# The satellite band at an extremum of the difference potential: limits and scaling

**1. At the definitions.** An absorber and a structureless perturber, with reduced mass $\mu$ and separation $R$, have ground and excited potentials $V_g(R)$ and $V_e(R)$, with $V_g(\infty)=0$. All frequencies are angular. The local transition frequency $\omega_c(R)=(V_e-V_g)/\hbar$ tends to the line centre $\omega_0$ at large $R$ and has a maximum $\omega_s$ at $R_s$. Near the maximum write

$$\omega_c=\omega_s-\tfrac12 bx^2,\qquad x=R-R_s,\qquad \Delta=\omega_s-\omega,\qquad b>0. \tag{1}$$

The bright side, $\Delta>0$, faces the line centre; the dark side is $\Delta<0$. For a minimum, notes 2–8 hold with $b=|\omega_c''|$ and $\Delta=\omega-\omega_s$. The profile $I(\omega)$ is the fraction of the line strength per unit $\omega$. Notes 2–8 rest on four premises.

- Perturbers of density $n$ are in equilibrium at temperature $T$ and act one at a time.
- The transition dipole is independent of $R$.
- Across the contributing region, (1) holds and the number of perturbers per unit $R$ has the constant value $N_s=4\pi R_s^2\,n\,e^{-V_g(R_s)/k_BT}$.
- Each passage through $R_s$ is classical, at constant radial velocity $v$. Passages add in intensity, including the inward and outward passages of one collision.

A perturber at rest absorbs where $\omega_c=\omega$. On the bright side there are two such Condon points, $x=\pm(2\Delta/b)^{1/2}$, each contributing $N_s/|\omega_c'|$. The static profile is therefore

$$I_{\rm st}=N_s\left(\frac{2}{b\Delta}\right)^{1/2}\quad(\Delta>0),\qquad I_{\rm st}=0\quad(\Delta<0). \tag{2}$$

It diverges as the two points coalesce at $\Delta=0$.

**2. At the exponent one third.** Motion brings in the speed $v_T=(2k_BT/\mu)^{1/2}$. The curvature $b$ has dimension time$^{-1}$ length$^{-2}$, so $b^pv_T^{\,m}$ is a frequency if $m=2p$ and $p+m=1$. This gives $p=1/3$ and $m=2/3$. Fix the numerical factors of the frequency and length scales by

$$\Gamma=\left(\frac{bv_T^2}{2}\right)^{1/3}=\left(\frac{b\,k_BT}{\mu}\right)^{1/3},\qquad \ell=\frac{v_T}{\Gamma}=\left(\frac{2\Gamma}{b}\right)^{1/2}.$$

Thus $\ell$ is the distance over which $\omega_c$ changes by the inverse of the time taken to cross it. The profile is proportional to $N_s$ and has the dimension of time, so it must take the form

$$I=\frac{N_s\ell}{\Gamma}\,S(y),\qquad y=\frac{\Delta}{\Gamma}. \tag{3}$$

Every width and displacement of the band then scales as $(bT/\mu)^{1/3}$. At fixed $N_s$ the height scales as $b^{-2/3}(\mu/T)^{1/6}$. The static law (2) reads $S=y^{-1/2}$, with Condon points at $\pm\ell\sqrt y$. At fixed $\Delta\ne0$, lowering $T$ or raising $\mu$ sends $|y|$ to infinity, and the opposite changes send $y$ to zero.

**3. At the appearance of the Airy function.** On the path $x=vt$ the accumulated phase is $\int_0^t(\omega-\omega_c)\,dt'=-\Delta t+bv^2t^3/6$. The integral representation $2\pi\,\mathrm{Ai}(\xi)=\int e^{i(\xi s+s^3/3)}ds$, taken with $s=\gamma t$, gives the amplitude of one passage:

$$A=\int_{-\infty}^{\infty}e^{i(-\Delta t+bv^2t^3/6)}dt=\frac{2\pi}{\gamma}\mathrm{Ai}(-z),\qquad \gamma=\left(\frac{bv^2}{2}\right)^{1/3},\qquad z=\frac{\Delta}{\gamma}. \tag{4}$$

For $v\neq0$ the intensity is finite at $\Delta=0$ and has its first maximum at $z=$ 1.02. The asymptotic forms of the Airy function give

$$\mathrm{Ai}^2(-z)\simeq\frac{1+\sin\left(\frac43z^{3/2}\right)}{2\pi z^{1/2}}\quad(z\gg1),\qquad \mathrm{Ai}^2(-z)\simeq\frac{e^{-\frac43|z|^{3/2}}}{4\pi|z|^{1/2}}\quad(z\ll-1).$$

The sine is the interference of the two Condon points, whose phases differ by $\frac43z^{3/2}$. They act separately when this difference is large and merge when it is of order one. On the dark side the Condon points are imaginary, and the phase becomes a damping exponent.

**4. At the words "thermal average".** By Parseval's theorem, $\int|A|^2d\omega/2\pi$ for a stretch of path equals the duration of that stretch. Each class of passages therefore contributes $|A|^2/2\pi$ times its rate. That rate is the flux $N_s|v|f(v)\,dv$, where $f=e^{-v^2/v_T^2}/(\sqrt\pi\,v_T)$ is the one-dimensional Maxwell distribution and both signs of $v$ count. In classical equilibrium $f$ is the same at every $R$, and the Boltzmann factor of $V_g$ is already in $N_s$. Hence

$$I=N_s\int_{-\infty}^{\infty}|v|f(v)\frac{|A|^2}{2\pi}\,dv.$$

Insert (4) and substitute $r=\gamma/\Gamma=(|v|/v_T)^{2/3}$. The result has the form (3), with

$$S(y)=6\sqrt\pi\int_0^\infty e^{-r^3}\,\mathrm{Ai}^2(-y/r)\,dr. \tag{5}$$

This is the thermal satellite shape of the unified Franck–Condon theory. Replacing $\mathrm{Ai}^2$ by its mean over the fringes, $(r/y)^{1/2}/2\pi$, and using $\int_0^\infty r^{1/2}e^{-r^3}dr=\sqrt\pi/3$ returns $S=y^{-1/2}$. The normalisation thus agrees with (2).

**5. At the step from (5) to its limits.** Write $|A|^2$ as a double integral over two times, with difference $\tau$ and with the perturber at $x$ at the mean time. The flux factor $|v|$ turns the integral over the mean time into one over $x$. The cubic terms of the two phases differ by $\frac b2(x^2\tau+v^2\tau^3/12)$. The integrals over $x$ and $v$ are now Gaussian, and for $\tau>0$ they give

$$I=\frac1\pi\,\mathrm{Re}\int_0^\infty e^{-i\Delta\tau}C(\tau)\,d\tau,\qquad C(\tau)=N_s\left(\frac{2\pi i}{b\tau}\right)^{1/2}\left(1-\frac{i\Gamma^3\tau^3}{12}\right)^{-1/2}. \tag{6}$$

Roots take their principal values. With $s=\Gamma\tau$,

$$S(y)=\frac1{\sqrt\pi}\,\mathrm{Re}\int_0^\infty\frac{e^{i\pi/4-iys}}{s^{1/2}\,(1-is^3/12)^{1/2}}\,ds.$$

The motion is contained in the last factor of the denominator. It has three branch points, at arguments $\pi/2$, $-\pi/6$ and $-5\pi/6$ and at modulus $a=12^{1/3}$. Their cuts run radially outward. In what follows $\eta=a|y|$.

**6. At the exponential dark side.** For $y<0$ turn the path onto the positive imaginary axis, $s=iaq$, approaching it from the right. The stretch $q<1$ gives an imaginary contribution and drops out. The remainder is

$$S=\sqrt{\frac a\pi}\int_1^\infty\frac{e^{-\eta q}\,dq}{\sqrt{q(q^3-1)}}\qquad(y<0). \tag{7}$$

The integrand is positive and decreases with $\eta$, so the dark side falls monotonically, without fringes. For large $\eta$ put $q=1+\epsilon$ and expand $[q(q^3-1)]^{-1/2}=(3\epsilon)^{-1/2}(1-\epsilon+\dots)$. Integration term by term gives

$$S\simeq\frac{e^{-a|y|}}{\sqrt{3|y|}}\left(1-\frac1{2a|y|}\right). \tag{8}$$

The exponential factor is $e^{-|\Delta|/\Delta_d}$, with the dark-side scale

$$\Delta_d=\frac{\Gamma}{a}=\left(\frac{b\,k_BT}{12\mu}\right)^{1/3}.$$

A single passage has an exponent proportional to $|\Delta|^{3/2}$. The average has one linear in $|\Delta|$ because the dominant speed grows with the detuning. With $u=|v|/v_T$ and $j=\frac23|y|^{3/2}$, the Maxwell and Airy exponents add to $u^2+2j/u$. This sum is least at $u=j^{1/3}$, where it equals $3j^{2/3}=\eta$. The wing at $\eta$ is therefore made by collisions with radial kinetic energy near $\eta k_BT/3$.

Integrating (7) over $y$ gives the line strength on the dark side, where the static profile has none. It is $N_s\ell\,B(\frac23,\frac12)/(3\sqrt{\pi a})$, with $B$ the beta function. This equals 0.322 $N_s\ell$ and grows as $T^{1/6}$ at fixed $N_s$.

**7. At the return to the static law.** For $y>0$ turn the path onto the negative imaginary axis. It wraps the cut at argument $-\pi/6$ on the way, which adds a second term:

$$S=\sqrt{\frac a\pi}\left[\int_0^\infty\frac{e^{-\eta q}\,dq}{\sqrt{q(q^3+1)}}+2\int_1^\infty\frac{e^{-\eta q/2}\cos\left(\frac{\sqrt3}{2}\eta q-\frac{2\pi}3\right)}{\sqrt{q(q^3-1)}}\,dq\right]. \tag{9}$$

For large $\eta$, use $(1+q^3)^{-1/2}\simeq1-q^3/2$ in the first integral. In the second keep the leading behaviour at $q=1$, whose integration shifts the phase by $\pi/6$. Then

$$S\simeq\frac1{\sqrt y}\left[1-\frac5{64y^3}+\frac2{\sqrt3}\,e^{-ay/2}\sin\frac{\sqrt3\,ay}{2}\right]. \tag{10}$$

The smooth relative correction to the static law is $-5bk_BT/(64\mu\Delta^3)$, linear in $T$. The oscillating term is what remains of the two-point interference after averaging over speeds. Its period in $\Delta$ is $4\pi\Delta_d/\sqrt3$. Over one period its relative amplitude is multiplied by $e^{-2\pi/\sqrt3}=$ 0.0266, whatever the values of $b$, $\mu$ and $T$. Within the premises, cooling therefore narrows the fringes without making more of them visible.

**8. At the position of the peak.** At $\omega=\omega_s$, (7) gives $S(0)=\frac13\sqrt{a/\pi}\,B(\frac13,\frac12)=$ 1.20. For the behaviour nearby, differentiate (5):

$$\frac{dS}{dy}=-12\sqrt\pi\int_0^\infty e^{-r^3}\,\mathrm{Ai}(-y/r)\,\mathrm{Ai}'(-y/r)\,\frac{dr}{r}.$$

In the range $|y|\ll r\ll1$ the product of Airy functions is $\mathrm{Ai}(0)\mathrm{Ai}'(0)=-1/(2\sqrt3\,\pi)$, and the integral is logarithmic. Consequently

$$S(y)=S(0)+\sqrt{\frac{12}{\pi}}\;y\ln\frac1{|y|}+O(y).$$

The profile is continuous at $\omega_s$ but has a vertical tangent there, produced by the slow passages of the constant-velocity model. It rises throughout the dark side and is still rising at $y=0$, so the peak lies inside $\omega_s$, toward the line centre.

Setting the derivative of (9) to zero gives the peak at $y_p=$ 0.329, with $S(y_p)=$ 1.88. The height at $\omega_s$ is 0.64 of the peak height. Identifying the peak frequency with $\omega_s$ underestimates the maximum of the difference potential by $\hbar y_p\Gamma$, an amount proportional to $T^{1/3}$.

The table compares the integrals with their wing expansions.

| $y$ | $S$ from (7) or (9) | Expansion (8) or (10) |
|---|---|---|
| $-2$ | 0.00382 | 0.00373 |
| $-1$ | 0.0497 | 0.0457 |
| $-1/2$ | 0.198 | 0.146 |
| $1/2$ | 1.81 | 1.30 |
| $1$ | 1.28 | 1.26 |
| $2$ | 0.649 | 0.639 |

Both expansions are within a tenth of $S$ at $|y|=1$, and both miss by more than a tenth at $|y|=1/2$. By this measure the crossover from core to wing lies between $\Gamma/2$ and $\Gamma$ on either side.

**9. At the parabola: the hot limit.** A finite satellite displacement $D=\omega_s-\omega_0$ adds the group $\Gamma/D$. To find its effect, take the model

$$\omega_c=\omega_s-D\left(1-e^{-\alpha x}\right)^2,\qquad b=2D\alpha^2,\qquad V_g=0,$$

and define $\delta=(|\Delta|/D)^{1/2}$ and $\rho=1/(\alpha R_s)$, with $\alpha R_s>\ln2$.

For $0<\Delta<D$ the Condon points satisfy $e^{-\alpha x}=1\pm\delta$, and the slopes there have magnitude $2D\alpha\delta(1\pm\delta)$. Giving each point its own weight $4\pi R^2n$ multiplies the static law (2) by

$$\frac12\sum_\pm\frac{[1-\rho\ln(1\pm\delta)]^2}{1\pm\delta}=1+K\frac{\Delta}{D}+O(\delta^4),\qquad K=1+3\rho+\rho^2. \tag{11}$$

The terms odd in $\delta$ cancel between the two points. Together with (10), this confines the inverse square-root law to $\Gamma\ll\Delta\ll D/K$.

On the dark side the Condon points satisfy $e^{-\alpha x_c}=1\pm i\delta$. Keep the radial speed constant. The saddle point of the phase integral then gives $|A|^2$ the exponential factor $e^{-2J/|v|}$, with $J=|\mathrm{Im}\int_0^{x_c}(\omega-\omega_c)\,dx|$. Along the path $e^{-\alpha x}=1+i\xi$,

$$J=\frac D\alpha\int_0^\delta\frac{\delta^2-\xi^2}{1+\xi^2}\,d\xi=\frac D\alpha\left[(1+\delta^2)\arctan\delta-\delta\right].$$

The minimisation of note 6 applies with $j=J/v_T$. The bracket is $\frac23\delta^3(1-\delta^2/5+\dots)$ for small $\delta$ and approaches $\pi\delta^2/2$ for large $\delta$. The thermal exponent becomes

$$3j^{2/3}\simeq\frac{a|\Delta|}{\Gamma}\left(1-\frac{2|\Delta|}{15D}\right)\quad(|\Delta|\ll D),\qquad 3j^{2/3}\simeq3\left(\frac{\pi|\Delta|}{2\alpha v_T}\right)^{2/3}\quad(|\Delta|\gg D). \tag{12}$$

The simple exponential thus crosses over to a stretched one at $|\Delta|$ of order $D$.

At detunings of order $\Gamma$, the corrections in (11) and (12) are proportional to

$$\frac\Gamma D=(\alpha\ell)^2=\left(\frac{T}{T_D}\right)^{1/3},\qquad k_BT_D=\frac{\mu D^3}{b}.$$

Above $T_D$ the length $\ell$ exceeds the range $1/\alpha$ of the potential, and the premise of a parabola is lost.

The premise of constant velocity has its own group. On a straight path with transverse speed $v_\perp$, the radial acceleration at $R_s$ is $v_\perp^2/R_s$, and the thermal mean of $v_\perp^2$ is $v_T^2$. During the time $1/\Gamma$ the radial velocity changes by about $v_T\ell/R_s$. The condition is therefore $\ell/R_s=\rho(\Gamma/D)^{1/2}\ll1$. Likewise, for perturbers to act one at a time, the mean number $N_s\ell$ in a shell of thickness $\ell$ must be small.

**10. At the classical path: the cold limit.** Planck's constant adds a frequency and one more group:

$$\Omega=\left(\frac{\hbar b}{\mu}\right)^{1/2},\qquad \kappa=\frac{\hbar\Omega}{k_BT}=\frac{T_q}{T}=\left(\frac{\hbar\Gamma}{k_BT}\right)^{3/2}.$$

Return to the parabolic maximum (1), take $V_g$ flat, and quantise the radial motion on the whole $x$ axis. With the energy $\hbar\omega_s$ removed, the Hamiltonians are $H_g=p^2/2\mu$ and $H_e=H_g-\hbar bx^2/2$. The correlation function is

$$C(\tau)\propto\mathrm{Tr}\left[e^{-iH_g\theta/\hbar}e^{-iH_e\tau/\hbar}\right],\qquad \theta=-\tau-\frac{i\hbar}{k_BT}.$$

Put $w=\Omega\tau$. The propagators of the free particle and the inverted oscillator are Gaussians with prefactors proportional to $\theta^{-1/2}$ and $(\sinh w)^{-1/2}$. Their exponents add to $(i\mu/2\hbar)[P(x^2+x'^2)-2Qxx']$, where $P=1/\theta+\Omega\coth w$ and $Q=1/\theta+\Omega/\sinh w$. Integration over $x$ and $x'$ supplies $(P^2-Q^2)^{-1/2}$, so

$$C(\tau)\propto\left[2(\cosh w-1)-(w+i\kappa)\sinh w\right]^{-1/2}.$$

For small $\kappa$, with $w$ of order $\kappa^{1/3}$, the bracket reduces to $-i\kappa w(1-iw^3/12\kappa)$. Since $w^3/\kappa=\Gamma^3\tau^3$, this recovers the time dependence of (6).

At imaginary time, $C(i\sigma)=\int I\,e^{-\Delta\sigma}d\Delta$. Because $I$ is nonnegative, the first singularity at positive $\sigma$ marks the decay rate of the dark side, $\sigma=1/\Delta_d$. With $w=i\varphi$ the bracket equals $\sin\varphi\,[\varphi+\kappa-2\tan(\varphi/2)]$. Its first positive zero gives

$$\Delta_d=\frac\Omega\varphi,\qquad 2\tan\frac\varphi2-\varphi=\kappa,\qquad 0<\varphi<\pi. \tag{13}$$

The left side of the condition is $\varphi^3/12+\varphi^5/120+\dots$ for small $\varphi$ and approaches $4/(\pi-\varphi)$ near $\pi$. Solving in the two limits,

$$\Delta_d\simeq\frac\Gamma a\left[1+\frac{(12\kappa)^{2/3}}{30}\right]\quad(T\gg T_q),\qquad \Delta_d\simeq\frac\Omega\pi\left[1+\frac4{\pi\kappa}\right]\quad(T\ll T_q). \tag{14}$$

On cooling, the dark-side scale leaves the $T^{1/3}$ law and levels off at $\Omega/\pi$. The two leading terms cross at $T=12T_q/\pi^3$. The $T^{1/3}$ law requires $T_q\ll T\ll T_D$, and the extent of this window is $T_D/T_q=(D/\Omega)^3$.

**11. At the K–H₂ blue satellite in a brown dwarf.** Take masses of 39.1 amu and 2.016 amu, so that $\mu=$ 1.92 amu. Treat H₂ as a structureless perturber with the potentials of note 9. The assumed parameters are:

- a line centre at 770 nm and an extremum at 700 nm;
- $R_s=$ 0.3 nm and $\alpha=$ 10 nm⁻¹;
- a perturber density of 10¹⁹ cm⁻³.

The results below belong to this model. Frequencies are quoted as wavenumbers, $\omega/2\pi c$. The model has $D=$ 1299 cm⁻¹ and $\Omega=$ 214 cm⁻¹. Its crossover temperatures are $T_q=$ 308 K and $T_D=$ 6.9 × 10⁴ K. The peak entries are the leading-order values from (5).

| Quantity | 500 K | 1000 K | 2000 K |
|---|---|---|---|
| $\Gamma$ (cm⁻¹) | 251 | 317 | 399 |
| Peak displacement $y_p\Gamma$ (cm⁻¹) | 82.6 | 104 | 131 |
| Wavelength at the peak (nm) | 704.1 | 705.1 | 706.5 |
| Classical $\Delta_d=\Gamma/a$ (cm⁻¹) | 110 | 138 | 174 |
| Quantum $\Delta_d$ from (13) (cm⁻¹) | 124 | 149 | 183 |
| $\kappa$ | 0.615 | 0.308 | 0.154 |
| $\Gamma/D$ | 0.194 | 0.244 | 0.307 |
| $\ell/R_s$ | 0.147 | 0.165 | 0.185 |
| $N_s\ell$ | 5.0 × 10⁻⁴ | 5.6 × 10⁻⁴ | 6.3 × 10⁻⁴ |

All three temperatures lie between $T_q$ and $T_D$. Across the table the classical dark-side scale grows by a factor of 1.59. The quantum scale grows by 1.48, which corresponds to an effective temperature exponent of 0.28 in place of $1/3$.

The departure from the $T^{1/3}$ law is followed to lower temperatures in the plot of $\Delta_d$ against $T$, with $b$ and $\mu$ fixed at the values of this model. The quantum scale from (13) approaches the classical line $\Gamma/a$ from above at high temperature, but on cooling it levels off at $\Omega/\pi=$ 68.0 cm⁻¹, a value that the classical line crosses at 119 K. The high-temperature form in (14), with its first correction, still follows (13) closely at $T_q$ and departs from it only well below that temperature.

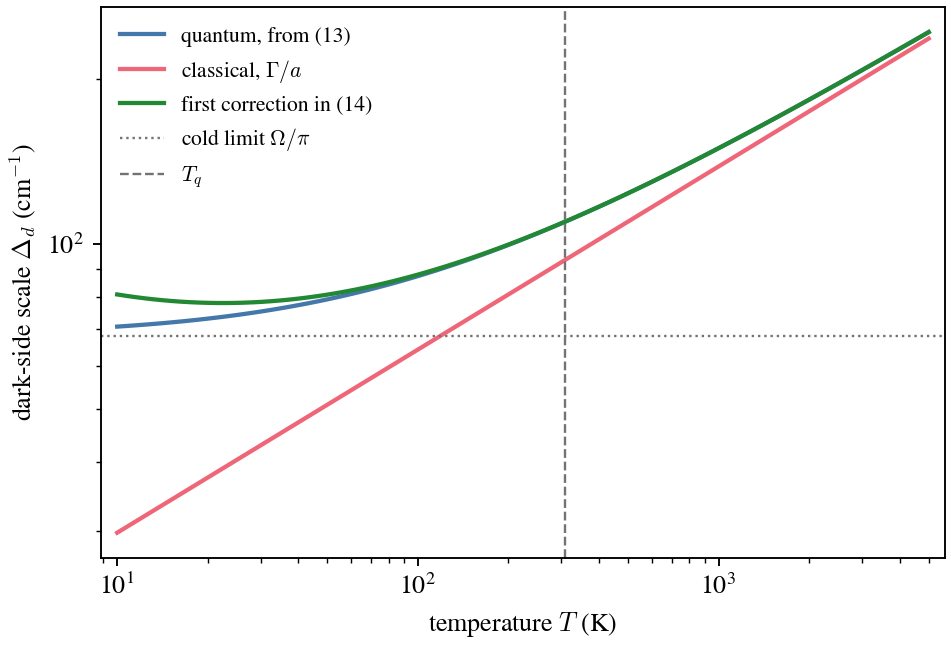

At 1000 K the classical dark-side scale corresponds to 6.8 nm in wavelength. Equation (13) raises it by 8.0 %, against 8.0 % from the first correction in (14). The correction in (12) lowers the dark-side exponent at $|\Delta|=\Gamma$ by 3.3 %. The shell occupation $N_s\ell$ would reach one at a density of 1.8 × 10²² cm⁻³.

On the bright side $K=$ 2.11, and at the same temperature the upper bound $D/K$ of the inverse square-root law is 1.9 times its lower bound $\Gamma$. The bounds are less than a factor of three apart. This model therefore has no extended range of $\Delta^{-1/2}$ behaviour between its rounded satellite and the wing of the parent line.